# Finding the axes of an absorbing crystal

A model monoclinic crystal has two absorbing dipoles at 20° and 80° in the plane perpendicular to its unique axis. Light of 5.0 eV falls along that axis, and the crystal is turned between ideal crossed polarizers. The upper panels show the calculated off-diagonal permittivity $\varepsilon_{xy}$ in axes at azimuth $\phi$. The lower panels show the crossed reflectance

$$R_\perp=|\beta|^2|\varepsilon_{xy}|^2,$$

where $\beta$ doesn't depend on $\phi$. Left and right differ only in the second dipole's resonance energy.

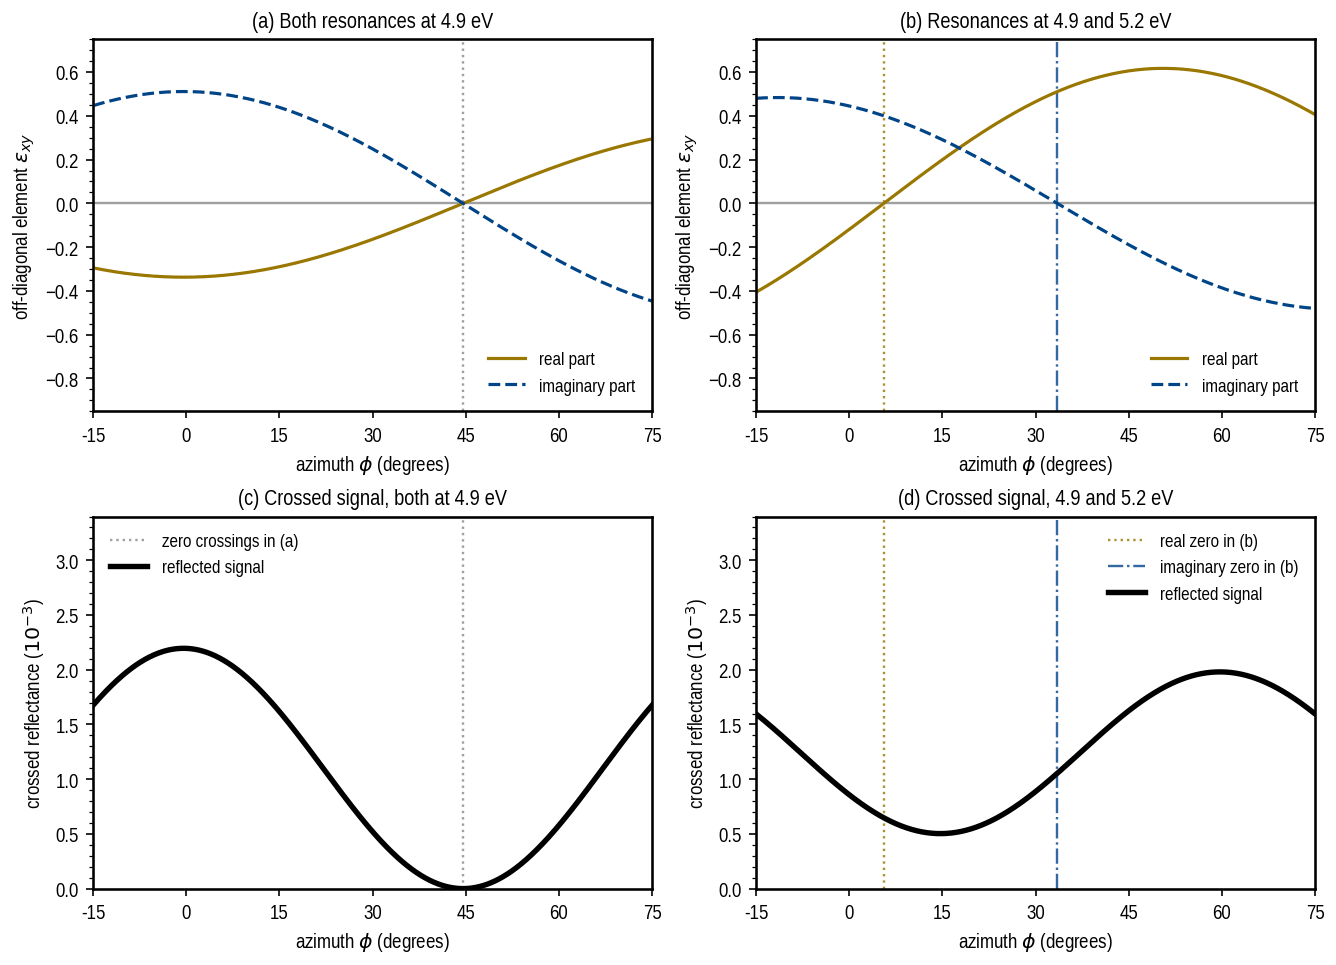

## Exercise

1. In (a), compare the ratio of real to imaginary part at 0° and 75°. What does the result imply for the zeros, and for the signal in (c)?
2. In (b), read the part of $\varepsilon_{xy}$ that survives at each vertical line. Can any setting in the plotted range make the tensor diagonal?
3. Using only signs and slopes in (b), decide where the minimum of $R_\perp$ lies relative to the two lines.
4. Find $|\beta|^2$ from the dotted line in (b) and (d), and test it at the dash-dotted line. Then find $|\varepsilon_{xy}|$ at the minimum in (d). What does the minimum tell you about the axes?

## Solution

**1.** The ratios are $-0.34/0.51\approx-0.67$ and $0.30/(-0.45)\approx-0.67$. With equal resonance energies and damping, both dipoles respond with the same phase, so one complex factor multiplies the whole angular pattern. The two parts must vanish together. At that azimuth the tensor is diagonal, and the signal in (c) falls to zero.

**2.** At the dotted line the imaginary part is about 0.40; at the dash-dotted line the real part is about 0.51. No setting removes both. The in-phase response and the absorption each have perpendicular axes, but the two sets are turned relative to each other.

**3.** Write $\varepsilon_{xy}=u+iv$. Then

$$\frac{d|\varepsilon_{xy}|^2}{d\phi}=2(uu'+vv').$$

At the dotted line $u=0$, while $v$ is positive and falling, so the derivative is negative. At the dash-dotted line $v=0$, while $u$ is positive and rising, so it is positive. The minimum lies between the lines, on neither set of axes. The black curve in (d) confirms this.

**4.** At the dotted line $R_\perp\approx0.65\times10^{-3}$, so

$$|\beta|^2\approx\frac{0.65\times10^{-3}}{0.40^2}\approx4.1\times10^{-3}.$$

At the other line this predicts $4.1\times10^{-3}\times0.51^2\approx1.07\times10^{-3}$, in agreement with (d) within reading accuracy. At the minimum, $R_\perp\approx0.50\times10^{-3}$ gives

$$|\varepsilon_{xy}|\approx\sqrt{\frac{0.50}{4.1}}\approx0.35.$$

The polarizers are ideal, so this remainder belongs to the crystal. The darkest setting is a compromise between two sets of axes; it diagonalizes neither the real nor the imaginary part of the tensor.